## Intracule and extracule of a 1s² pair: limits and scaling

### Definitions and dimensional analysis

Two electrons of opposite spin occupy the orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, $\zeta>0$, centred on a fixed point nucleus of charge $Z$ at the origin. The treatment is nonrelativistic and uses atomic units. The spatial wavefunction is $\phi(r_1)\phi(r_2)$, so the pair probability density is $\rho(r_1)\rho(r_2)$, where $\rho=\phi^2$ is normalised to one.

The position intracule $I$ and extracule $E$ are the probability densities of $\mathbf u=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$:

$$I(\mathbf u)=\int\rho(\mathbf r)\,\rho(\mathbf r-\mathbf u)\,d^3r,\qquad E(\mathbf R)=8\int\rho(\mathbf r)\,\rho(2\mathbf R-\mathbf r)\,d^3r .$$

The factor 8 is the Jacobian of $\mathbf r_2=2\mathbf R-\mathbf r_1$ at fixed $\mathbf r_1$. Both densities are spherical and integrate to one. Their radial distributions are $P(u)=4\pi u^2I(u)$ and $D(R)=4\pi R^2E(R)$.

The wavefunction contains a single length, $1/\zeta$. Since $I$ has the dimension of an inverse volume, it equals $\zeta^3$ times a function of $x=\zeta u$. Likewise $P$ is $\zeta$ times a function of $x$, and $\langle u^n\rangle\propto\zeta^{-n}$. For the shape of the distribution, a small separation and a diffuse orbital are therefore the same limit, $x\ll1$; a large separation and a compact orbital both mean $x\gg1$.

### The scaling function and its moments

At fixed $\mathbf u$, introduce spheroidal coordinates $\lambda=(r_1+r_2)/u$ and $\mu=(r_1-r_2)/u$, with volume element $(u^3/8)(\lambda^2-\mu^2)\,d\lambda\,d\mu\,d\varphi$. The integrand is $(\zeta^6/\pi^2)e^{-2x\lambda}$. Integration over $-1\le\mu\le1$ and the azimuth $\varphi$ leaves

$$I(u)=\frac{\zeta^3x^3}{2\pi}\int_1^\infty\left(\lambda^2-\tfrac13\right)e^{-2x\lambda}\,d\lambda=\frac{\zeta^3}{8\pi}f(x),\qquad f(x)=e^{-2x}\left(1+2x+\tfrac43x^2\right). \tag{1}$$

Hence the on-top density is $I(0)=\langle\delta(\mathbf u)\rangle=\zeta^3/(8\pi)$, and

$$P(u)=\frac{\zeta^3}{6}u^2e^{-2\zeta u}\left(3+6\zeta u+4\zeta^2u^2\right). \tag{2}$$

Integrating term by term gives, for $n>-3$,

$$\langle u^n\rangle=\frac{(n+4)(n+6)\,\Gamma(n+3)}{48\,(2\zeta)^n},$$

and in particular

$$\langle u^{-1}\rangle=\frac{5\zeta}{8},\qquad\langle u\rangle=\frac{35}{16\zeta},\qquad\langle u^2\rangle=\frac{6}{\zeta^2}.$$

The probability that the separation exceeds $u$ is

$$Q(x)=\int_u^\infty P(u')\,du'=e^{-2x}\left(1+2x+2x^2+\tfrac76x^3+\tfrac13x^4\right).$$

### Small and large separations

Multiplying the exponential series by the polynomial in (1) gives

$$f(x)=\sum_{m=0}^\infty\frac{(m-1)(m-3)}{3\,m!}(-2x)^m=1-\tfrac23x^2+\tfrac23x^4-\tfrac{32}{45}x^5+\dots \tag{3}$$

The linear and cubic terms vanish. Thus $I$ has zero slope at coalescence, although $\rho$ has a cusp at the nucleus. For $x\ll1$,

$$P=\frac{\zeta x^2}{2}\left[1-\tfrac23x^2+O(x^4)\right],\qquad 1-Q=\frac{x^3}{6}-\frac{x^5}{15}+O(x^7).$$

The leading term of $1-Q$ is the on-top density multiplied by the volume $4\pi u^3/3$.

For $x\gg1$, ordering (1) by falling powers gives

$$f(x)=\tfrac43x^2e^{-2x}\left(1+\frac{3}{2x}+\frac{3}{4x^2}\right). \tag{4}$$

The prefactor $x^2$ has a geometric origin. The weight $e^{-2x\lambda}$ confines the integral to $\lambda-1\lesssim1/(2x)$, so the nucleus lies close to the segment joining the electrons. The spheroid bounded by $\lambda=1+1/(2x)$ has volume $(\pi/6)u^3\lambda(\lambda^2-1)\simeq\pi u^2/(6\zeta)$, which grows as $u^2$. The leading relative correction in (4) decays as $1/x$, whereas that in (3) vanishes as $x^2$.

### Crossovers in the separation

Differentiation gives

$$f'=-\tfrac43x(1+2x)e^{-2x},\qquad f''=-\tfrac43(1+2x-4x^2)e^{-2x}.$$

The intracule therefore decreases monotonically, and its concave central region ends at the inflection point $x=(1+\sqrt5)/4$. The leading term of (4) supplies more than half of $f$ once $4x^2>6x+3$, that is, beyond $x=(3+\sqrt{21})/4$. We take these two points as the limits of the crossover region.

How closely do the limiting forms follow the intracule on either side of this region? The figure compares $f(x)$, which is the same for every $\zeta$, with the parabola $1-\tfrac23x^2$ (cut off at zero) and with the first one and two terms of (4); vertical lines mark the limits $x=$ 0.809 and $x=$ 1.90. The parabola has already fallen below $f$ at the inflection point, while the leading tail term supplies only half of $f$ at the upper limit and is much improved there by its first correction.

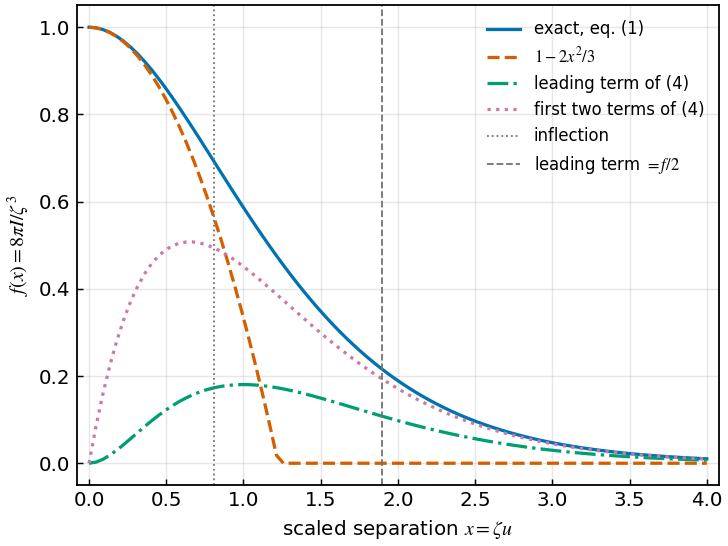

The maximum of $P$ lies between them. Setting $dP/du=0$ in (2) gives

$$4x^3-2x^2-6x-3=0,$$

which by Descartes' rule of signs has one positive root, $x=$ 1.668. The median, defined by $Q=1/2$, is $x=$ 2.018. The mode lies below the median, and the median below the mean.

### The extracule

If a doubly occupied orbital has definite parity, $\phi(-\mathbf r)=\pm\phi(\mathbf r)$, its density is even. Then $\rho(2\mathbf R-\mathbf r)=\rho(\mathbf r-2\mathbf R)$, and the two defining integrals give

$$E(\mathbf R)=8I(2\mathbf R).$$

For the 1s pair it follows that $D(R)=2P(2R)$ and $\langle R^n\rangle=2^{-n}\langle u^n\rangle$. Each crossover of the intracule recurs in the extracule at half the distance. With $y=\zeta R$, equations (3) and (4) become

$$E=\frac{\zeta^3}{\pi}\left[1-\tfrac83y^2+O(y^4)\right]\quad(y\ll1),$$

$$E=\frac{16\zeta^3}{3\pi}y^2e^{-4y}\left[1+\frac{3}{4y}+O(y^{-2})\right]\quad(y\gg1).$$

The ratio to the density of one electron is

$$\frac{E(R)}{\rho(R)}=e^{-2y}\left(1+4y+\tfrac{16}{3}y^2\right).$$

It starts at one, and its derivative $e^{-2y}\left(2+\tfrac83y-\tfrac{32}{3}y^2\right)$ changes sign once for $y>0$. The ratio thus rises, then falls towards zero, passing through one at $y=$ 1.44. Inside this radius the density of the midpoint exceeds that of an individual electron, and outside it the order is reversed.

### The range of the interaction

The expectation value of a multiplicative operator that depends on $u$ alone is a single integral over $P$. The screened operator $e^{-\kappa u}/u$, with $\kappa\ge0$, introduces a second length and hence the dimensionless parameter $s=\kappa/\zeta$. From (2),

$$J(\kappa)=\int_0^\infty P(u)\frac{e^{-\kappa u}}{u}\,du=\zeta\,\frac{s^2+8s+20}{2(s+2)^4}.$$

For $s\ll1$, expanding the screening factor produces successive moments:

$$J=\langle u^{-1}\rangle-\kappa+\tfrac12\kappa^2\langle u\rangle-\dots=\zeta\left[\tfrac58-s+\tfrac{35}{32}s^2+O(s^3)\right].$$

The first correction, $-\kappa$, is fixed by normalisation and is independent of $\zeta$.

For $s\gg1$ the integral samples small $x$. Inserting (3) and using $\int_0^\infty u^me^{-\kappa u}du=m!/\kappa^{m+1}$ gives

$$J=\frac{4\pi I(0)}{\kappa^2}\left[1-\frac{4}{s^2}+O(s^{-4})\right].$$

To leading order the operator acts as the contact interaction $(4\pi/\kappa^2)\delta(\mathbf u)$. A relative correction of order $1/s$ is absent because $I'(0)=0$. The two limiting forms, $5\zeta/8$ and $\zeta/(2s^2)$, meet at $s=2/\sqrt5$. The integral itself decreases monotonically with $\kappa$ and reaches half its Coulomb value at $s=$ 0.495.

### The nuclear charge

Let the pair be alone in the field of the nucleus, with unscreened repulsion, and treat $Z$ as continuous. Each electron has kinetic energy $\zeta^2/2$ and nuclear attraction energy $-Z\zeta$, so the total energy is

$$W(\zeta)=\zeta^2-2Z\zeta+\tfrac58\zeta .$$

For $Z>5/16$ its minimum lies at $\zeta=Z-5/16$, where $W=-\zeta^2$. With $\epsilon=5/(16Z)$, the large-$Z$ forms are

$$\langle u^{-1}\rangle=\frac{5Z}{8}(1-\epsilon),\qquad\langle u\rangle=\frac{35}{16Z}\left[1+\epsilon+O(\epsilon^2)\right],\qquad I(0)=\frac{Z^3}{8\pi}\left[1-3\epsilon+O(\epsilon^2)\right].$$

In the opposite limit, $Z\to5/16$ from above, $\langle u\rangle=35/(16Z-5)$ diverges and $I(0)$ vanishes as $(Z-5/16)^3$. The ratio of repulsion to kinetic energy, $5/(8\zeta)$, passes through one at $Z=15/16$. The optimised pair lies below the one-electron ground-state energy $-Z^2/2$ when $\zeta>Z/\sqrt2$, that is, for $Z>5(2+\sqrt2)/16=$ 1.07.

### Numbers for the carbon 1s core

Model the core as the optimised pair with $Z=$ 6 and no valence electrons; the following values belong to this model. The exponent is $\zeta=$ 5.6875, and the length scale is $1/\zeta=$ 9.30 pm. The repulsion is 3.55 hartree, or 96.7 eV. The on-top density is 7.32 bohr$^{-3}$, and $E(0)=\rho(0)=$ 58.6 bohr$^{-3}$.

| Feature of the intracule | $x$ | $u$ (pm) | Extracule counterpart $R$ (pm) | $1-Q$ |
|---|---|---|---|---|
| Inflection of $I$ | 0.809 | 7.53 | 3.76 | 0.0705 |
| Maximum of $P$ | 1.67 | 15.5 | 7.76 | 0.363 |
| Leading tail term equals $I/2$ | 1.90 | 17.6 | 8.82 | 0.453 |
| Median | 2.02 | 18.8 | 9.39 | 0.500 |
| Mean | 2.19 | 20.4 | 10.2 | 0.562 |

At $u=$ 2 pm, below the crossover region, $f=$ 0.9703, and the first two terms of (3) give 0.9692. At $u=$ 50 pm, above it, the leading term of (4) supplies a fraction 0.766 of $f$; the first correction raises this to 0.980.

The extracule crosses the one-electron density at $R=$ 13.4 pm. Screening halves the repulsion of this pair at a range $1/\kappa=$ 18.8 pm.

The expansion parameter for the nuclear charge is $\epsilon=$ 0.0521. Relative to the unscreened choice $\zeta=Z$, the mean separation is multiplied by 1.055 and the on-top density by 0.8517. The first-order factors $1+\epsilon$ and $1-3\epsilon$ are 1.052 and 0.8438.